# Variance of population splitting in Monte Carlo gate-current estimates

## Problem

A channel electron is injected into the storage layer of a memory cell with probability $p$. Its climb to the injection energy is divided into $K$ energy stages, and $N$ simulated carriers are started in each stage.

Find the mean and the relative variance of the resulting gate-current estimate. Compare them with those of direct simulation, both at equal $N$ and at equal work, and find the best division into stages. Evaluate the results for channel hot-electron injection with $p=$ 10⁻⁶ and six stages.

## Solution

### 1. Premises and conventions

**P1 (current).** Carriers are launched at the rate $I_0/e$, where $e$ is the elementary charge and $I_0$ is a known, non-random current. Each is injected with probability $p$, where $0<p<1$. Currents are magnitudes, and the gate current means the current injected into the storage layer:

$$I_G=p\,I_0 . \tag{1}$$

**P2 (thresholds).** Energies $E_0<E_1<\dots<E_K=\Phi$ are fixed before the simulation. A carrier starts at $E_0$ and is either lost or followed until it reaches $\Phi$, where it counts as injected. Let $A_k$ be the event that it reaches $E_k$ before being lost. Stage $k$ is the passage from $E_{k-1}$ to $E_k$, and its passage probability is $q_k=P(A_k\mid A_{k-1})$, with $0<q_k<1$.

**P3 (independent stages).** A carrier that has arrived at $E_{k-1}$ passes stage $k$ with probability $q_k$, whatever its state on arrival and whatever its earlier history. Different simulated carriers, including copies of one parent, are advanced with independent random numbers.

**P4 (fixed population).** Each stage is started with the same number $N\ge1$ of carriers, chosen in advance.

**P5 (equal stages).** All passage probabilities have the same value $q$. This premise is used from Section 6 onward, except in Section 8, which examines it.

The events are nested, $A_k\subset A_{k-1}$, so $P(A_k)=q_kP(A_{k-1})$. Starting from $P(A_0)=1$ and applying this relation $K$ times gives

$$p=\prod_{k=1}^{K}q_k ,\qquad\text{and under P5}\qquad q=p^{1/K}. \tag{2}$$

A hat marks an estimate, and $\langle\cdot\rangle$ is the mean over independent repetitions of the whole simulation. An estimate is unbiased if $\langle\hat p\rangle=p$. Its relative variance is then

$$V=\frac{\operatorname{Var}\hat p}{p^2}=\frac{\langle\hat p^{\,2}\rangle}{p^2}-1 . \tag{3}$$

The current estimate is $\hat I_G=I_0\hat p$. The constant $I_0$ multiplies the variance and the squared mean by the same factor $I_0^2$. Hence $\hat I_G$ has the same relative variance $V$, and its standard deviation is $I_G\sqrt V$.

### 2. A hot-electron model that satisfies the premises

Take a model channel with a uniform field of magnitude $F$. An electron starts with kinetic energy $E_0=0$ and moves along the electric force, gaining the energy $eFz$ over a distance $z$. It collides with probability $dz/\lambda$ in each path element $dz$, where the mean free path $\lambda$ is constant. Its first collision removes it from the population of candidates for injection.

The probability $Q(z)$ of flying a distance $z$ without collision obeys $dQ/dz=-Q/\lambda$ with $Q(0)=1$, so $Q=\exp(-z/\lambda)$. The energy $E_k$ is reached at $z=E_k/(eF)$, which gives $P(A_k)=\exp[-E_k/(eF\lambda)]$. The ratio of two successive probabilities is the passage probability:

$$q_k=\exp\!\left(-\frac{E_k-E_{k-1}}{eF\lambda}\right),\qquad p=\exp\!\left(-\frac{\Phi}{eF\lambda}\right). \tag{4}$$

All electrons arriving at a given threshold have the same position and velocity, and the chance of a further collision does not depend on the distance already flown. P3 therefore holds. Equally spaced thresholds, $E_k=k\Phi/K$, make all the $q_k$ equal, so that P5 holds as well. Sections 3 to 8 use the premises alone and apply to any transport model that satisfies them.

### 3. Moments of a counted fraction

Let $N$ independent trials each succeed with probability $r$. Put $X_i=1$ if trial $i$ succeeds and $X_i=0$ otherwise, and let $S=\sum_iX_i$ be the binomially distributed number of successes.

Since $X_i^2=X_i$, we have $\langle X_i\rangle=\langle X_i^2\rangle=r$. For $i\ne j$, independence gives $\langle X_iX_j\rangle=r^2$. The square $S^2$ contains $N$ terms with equal indices and $N(N-1)$ terms with different indices, so

$$\langle S\rangle=Nr,\qquad \langle S^2\rangle=Nr+N(N-1)r^2 .$$

Dividing by $N$ and $N^2$ respectively gives the moments of the fraction $S/N$:

$$\left\langle\frac SN\right\rangle=r,\qquad \left\langle\frac{S^2}{N^2}\right\rangle=r^2+\frac{r(1-r)}{N}=r^2\left(1+\frac{1-r}{Nr}\right). \tag{5}$$

### 4. Direct simulation

Direct simulation launches $N$ carriers at $E_0$ and follows each until it is lost or injected. The estimate $\hat p_{\rm d}$ is the injected fraction. This is the experiment of Section 3 with $r=p$, so the estimate is unbiased, and (3) and (5) give

$$\boxed{V_{\rm d}=\frac{1-p}{pN}} \tag{6}$$

The denominator $pN$ is the mean number of injected carriers. A relative standard deviation of at most $\varepsilon$ requires $N\ge(1-p)/(p\varepsilon^2)$. The probability that no carrier is injected, so that the estimated current is zero, is $(1-p)^N$.

### 5. The splitting estimate and its mean

**Procedure.** Start $N$ carriers at $E_0$ and follow each until it is lost or reaches $E_1$. Let $S_1$ be the number that arrive. Draw $N$ starting states, with replacement, from the arrival states of these survivors, and follow the new carriers until they are lost or reach $E_2$. Continue in this way through stage $K$, obtaining the counts $S_1,\dots,S_K$. If some count is zero, stop and record the estimate zero.

**Weights.** Each carrier of the first stage represents the fraction $w_1=1/N$ of the launched flux. The survivors of stage $k$ carry the total weight $S_kw_k$. Restarting must conserve this weight while sharing it among $N$ carriers, so

$$Nw_{k+1}=S_kw_k .$$

The estimate of $p$ is the weight $S_Kw_K$ that reaches the last threshold. Inserting the recursion $K-1$ times gives

$$\hat p_{\rm s}=\prod_{k=1}^{K}\frac{S_k}{N}. \tag{7}$$

**Empty stages.** Suppose that a run which meets a zero count is continued nevertheless, with $N$ carriers placed in any possible arrival state at the next starting threshold. The product (7) already contains a zero factor and remains zero. The continued run and the stopped run thus give the same estimate, and we may calculate as though all $K$ stages were carried out in every run.

**Independence of the counts.** Fix the entire history of the run before stage $k$, including the choice of the $N$ starting states. By P3, the carriers of stage $k$ are then $N$ independent trials with success probability $q_k$. The conditional distribution of $S_k$ is binomial with parameters $N$ and $q_k$.

By P2 and P4, neither parameter depends on the history that was fixed. Therefore $S_k$ is independent of $S_1,\dots,S_{k-1}$. Applying this argument for $k=2,\dots,K$ factorises the joint distribution:

$$P(S_1=s_1,\dots,S_K=s_K)=\prod_{k=1}^{K}\binom{N}{s_k}q_k^{\,s_k}(1-q_k)^{N-s_k}. \tag{8}$$

**Mean.** The mean of a product of independent variables is the product of their means. Equations (5) and (2) then give

$$\langle\hat p_{\rm s}\rangle=\prod_{k=1}^{K}\left\langle\frac{S_k}{N}\right\rangle=\prod_{k=1}^{K}q_k=p . \tag{9}$$

The splitting estimate is unbiased for every $N\ge1$.

**Runs that return zero.** Stage $k$ is empty with probability $(1-q_k)^N$. By (8), the probability of at least one empty stage is

$$P_0=1-\prod_{k=1}^{K}\left[1-(1-q_k)^N\right]\le\sum_{k=1}^{K}(1-q_k)^N , \tag{10}$$

where the inequality holds because the probability of a union of events is at most the sum of their probabilities. These runs are part of the mean (9). Discarding them would raise the mean to $p/(1-P_0)$, so they must be kept when runs are averaged.

### 6. Variance of the splitting estimate

The squares of independent variables are independent, so the second moment factorises too. Using (5) for each stage,

$$\langle\hat p_{\rm s}^{\,2}\rangle=\prod_{k=1}^{K}\left\langle\frac{S_k^2}{N^2}\right\rangle=\prod_{k=1}^{K}q_k^2\left(1+\frac{1-q_k}{Nq_k}\right).$$

By (2), the product of the factors $q_k^2$ is $p^2$. It cancels in (3) and leaves, under P1 to P4,

$$V_{\rm s}=\prod_{k=1}^{K}\left(1+\frac{1-q_k}{Nq_k}\right)-1 . \tag{11}$$

Now impose P5 and define the odds against passing one stage,

$$a=\frac{1-q}{q}=p^{-1/K}-1>0 .$$

All $K$ factors in (11) become equal, and

$$\boxed{V_{\rm s}=\left(1+\frac{p^{-1/K}-1}{N}\right)^{K}-1} \tag{12}$$

This result holds for all integers $K\ge1$ and $N\ge1$.

**Comparison at equal $N$.** The binomial theorem expands (12) in powers of $a/N$. It also expands (6), because $1/p=(1+a)^K$:

$$V_{\rm s}=\sum_{j=1}^{K}\binom Kj\frac{a^j}{N^j},\qquad V_{\rm d}=\frac{(1+a)^K-1}{N}=\sum_{j=1}^{K}\binom Kj\frac{a^j}{N}. \tag{13}$$

The two sums have the same positive numerators. Splitting divides the term of order $j$ by $N^j$, whereas direct simulation divides it by $N$. Hence $V_{\rm s}\le V_{\rm d}$, and the inequality is strict when both $K$ and $N$ exceed 1.

The two cases of equality check the result. For $K=1$ there is no restart, and the procedure is direct simulation. For $N=1$ a single survivor is replaced by a single copy, which amounts to following one carrier through all the stages. Both formulas then give $(1-p)/p$.

### 7. The first-order formula and its error

Call the first term of the sum for $V_{\rm s}$

$$u=\frac{Ka}{N}.$$

It is the sum of the relative variances $a/N$ of the $K$ separate stage fractions. The second term is $K(K-1)a^2/(2N^2)$, so

$$V_{\rm s}=u+\frac{K-1}{2K}\,u^2+\dots \tag{14}$$

To bound all the higher terms together, note first that none is negative, so $V_{\rm s}\ge u$. Next, $\binom Kj\le K^j$, so the term of order $j$ is at most $u^j$. For $u<1$ the geometric series gives

$$u\le V_{\rm s}\le\sum_{j=1}^{\infty}u^j=\frac{u}{1-u}.$$

The upper bound can be rewritten as $u/V_{\rm s}\ge1-u$. Therefore

$$0\le\frac{V_{\rm s}-u}{V_{\rm s}}\le u . \tag{15}$$

Replacing $V_{\rm s}$ by $u$ underestimates the relative variance by a fraction of at most $u$. Under P1 to P5 we have thus shown

$$\boxed{V_{\rm s}\approx\frac{K\left(p^{-1/K}-1\right)}{N}\qquad\text{for}\quad N\gg K\left(p^{-1/K}-1\right)} \tag{16}$$

to be set against $(1-p)/(pN)$ for direct simulation with $N$ carriers.

**Population for a prescribed error.** By (12), the requirement $V_{\rm s}\le\varepsilon^2$ is equivalent to $1+a/N\le(1+\varepsilon^2)^{1/K}$. Solving for $N$ gives

$$N\ge\frac{a}{(1+\varepsilon^2)^{1/K}-1}. \tag{17}$$

For $\varepsilon^2\ll1$ the denominator is $\varepsilon^2/K$ to first order, and the condition becomes $N\ge Ka/\varepsilon^2$, in agreement with (16).

### 8. Equal stages minimise the variance

Keep $p$, $K$ and $N>1$ fixed and let the $q_k$ differ. Put $x_k=-\ln q_k$ and $L=\ln(1/p)$. Equation (2) becomes the constraint $\sum_kx_k=L$, and (11) becomes

$$\ln(1+V_{\rm s})=\sum_{k=1}^{K}g(x_k),\qquad g(x)=\ln\frac{N-1+\exp x}{N}.$$

Differentiating twice,

$$g'(x)=\frac{\exp x}{N-1+\exp x},\qquad g''(x)=\frac{(N-1)\exp x}{(N-1+\exp x)^2}>0 .$$

The function $g$ is strictly convex. Jensen's inequality for a convex function gives

$$\sum_{k=1}^{K}g(x_k)\ge K\,g(L/K),$$

and strict convexity makes the inequality strict unless every $x_k$ equals $L/K$. Among all divisions that satisfy P1 to P4, the equal division P5 therefore has the smallest variance. In the model of Section 2 it corresponds to equal steps in energy.

### 9. Comparison at equal work

A splitting run starts $KN$ flights, whereas a direct run with $N$ carriers starts $N$. Comparing their efficiency needs a premise about cost.

**P6 (work).** Each started flight costs one unit of work, whatever its length, and copying a state costs nothing. A splitting run is charged for all its stages, so its work is $W=KN$. In the model of Section 2, one unit corresponds to drawing one free path and comparing it with the distance to the target energy.

With the same work, direct simulation follows $KN$ carriers. Equations (6) and (16) then read

$$V_{\rm d}=\frac{1-p}{pW},\qquad u=\frac{C(K)}{W},\qquad C(K)=K^2\left(p^{-1/K}-1\right). \tag{18}$$

Define the gain $G$ as the ratio of the direct variance to the splitting variance at equal work, and let $G_1$ be its value when $V_{\rm s}$ is replaced by $u$:

$$G=\frac{1-p}{pKN\,V_{\rm s}},\qquad G_1=\frac{1-p}{p\,C(K)}. \tag{19}$$

Since $G=G_1u/V_{\rm s}$, the bound (15) gives $(1-u)G_1\le G\le G_1$ for $u<1$.

**Best number of stages.** At fixed $W$ the first-order variance is smallest where $C(K)$ is smallest. Treat $K$ as continuous and put $x=L/K$, so that

$$C=L^2f(x),\qquad f(x)=\frac{\exp x-1}{x^2},\qquad f'(x)=\frac{(x-2)\exp x+2}{x^3}.$$

The numerator of $f'$ vanishes at $x=0$ and has the derivative $(x-1)\exp x$. It therefore falls to negative values on $0<x<1$ and rises for $x>1$, reaching the value 2 at $x=2$. It has a single positive zero $x_*$, which lies between 1 and 2, and there $f$ passes from decreasing to increasing.

The condition for this minimum is $(2-x_*)\exp x_*=2$. It gives $\exp x_*-1=x_*/(2-x_*)$, and hence

$$K_*=\frac{L}{x_*},\qquad q_*=1-\frac{x_*}{2},\qquad C_*=\frac{L^2}{x_*(2-x_*)}. \tag{20}$$

The root is $x_*=$ 1.594, so the best passage probability is $q_*=$ 0.203 and $C_*/L^2=$ 1.544. Because $C$ has a single minimum, for $K_*\ge1$ the best whole number of stages is one of the two integers adjacent to $K_*$.

To first order, the work needed for a relative standard deviation $\varepsilon$ is $C/\varepsilon^2$. With the best division it grows as $[\ln(1/p)]^2$ when $p$ decreases, while the work of direct simulation grows as $(1-p)/p$.

### 10. Numerical illustration

Take channel hot-electron injection with $p=$ 10⁻⁶, $K=$ 6 stages and $N=$ 10000 carriers per stage. For the model of Section 2, assume an injection energy $\Phi=$ 3 eV, a mean free path $\lambda=$ 10 nm and a launched current $I_0=$ 0.1 mA. The energies, lengths, field and currents below belong to this model. The relative variances follow from $p$, $K$ and $N$.

**Stages.** By (4), the given $p$ corresponds to the field $F=\Phi/(e\lambda L)=$ 2.17 × 10⁵ V/cm. The thresholds are 0.500 eV apart, and each stage is 23.0 nm long. The gate current (1) is 100 pA.

The passage probability is $q=$ 0.10 and the odds against passage are $a=$ 9. Each stage has on average $Nq=$ 1000 survivors, with a standard deviation $\sqrt{Nq(1-q)}=$ 30. The bound (10) on the probability of a zero result has the decimal logarithm -456.8.

**Variances.** The coefficient of $1/N$ is $Ka=$ 54 in the first-order splitting formula (16). In the direct formula (6) it is $(1-p)/p=$ 999999.

| Method | Flights | Relative variance | Relative standard deviation | Standard deviation of current (pA) |
|---|---|---|---|---|
| Direct, $N$ carriers, (6) | 10000 | 100.0 | 10.0 | 1000 |
| Direct, $KN$ carriers, (18) | 60000 | 16.67 | 4.08 | 408 |
| Splitting, full formula (12) | 60000 | 0.005412 | 0.0736 | 7.36 |
| Splitting, first order (16) | 60000 | 0.005400 | 0.0735 | 7.35 |

The first-order variance lies below the full one by 0.225 %, within the bound of 0.540 % set by (15). The direct run with $N$ carriers injects on average 0.010 carriers and returns zero current with probability 0.990. At equal work, (19) gives the gain $G=$ 3079, against the first-order value $G_1=$ 3086.

**Choice of six stages.** Equation (20) gives $K_*=$ 8.67. The adjacent integers have $C(8)=$ 295.9 and $C(9)=$ 295.0, so nine stages are best to first order. Six stages have $C(6)=$ 324.0 and need 9.8 % more work than nine for the same first-order variance.

A steep fall from the direct value at $K=1$ takes the splitting variance into a shallow minimum near $K_*$, beyond which it rises only slowly. The curves show the relative variance against $K$, treated as continuous, for $p=$ 10⁻⁶ and the fixed work $W=$ 60000 flights, so that each stage has $N=W/K$ carriers. The full and first-order results nearly coincide on this scale, and six stages already give most of the attainable gain.

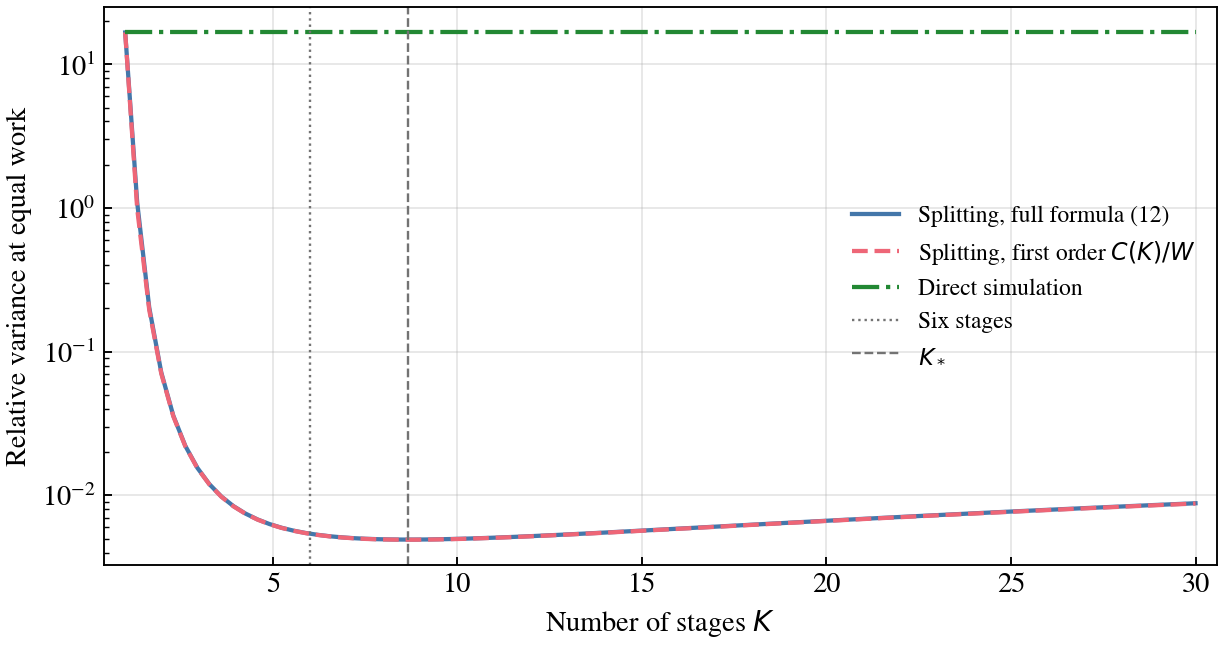

**Work for a prescribed error.** For a relative standard deviation $\varepsilon=$ 0.05 in the gate current, (17) requires 21623 carriers in each of the six stages, or 1.30 × 10⁵ flights in all. Direct simulation requires 4.00 × 10⁸ flights for the same error, which is 3080 times as many.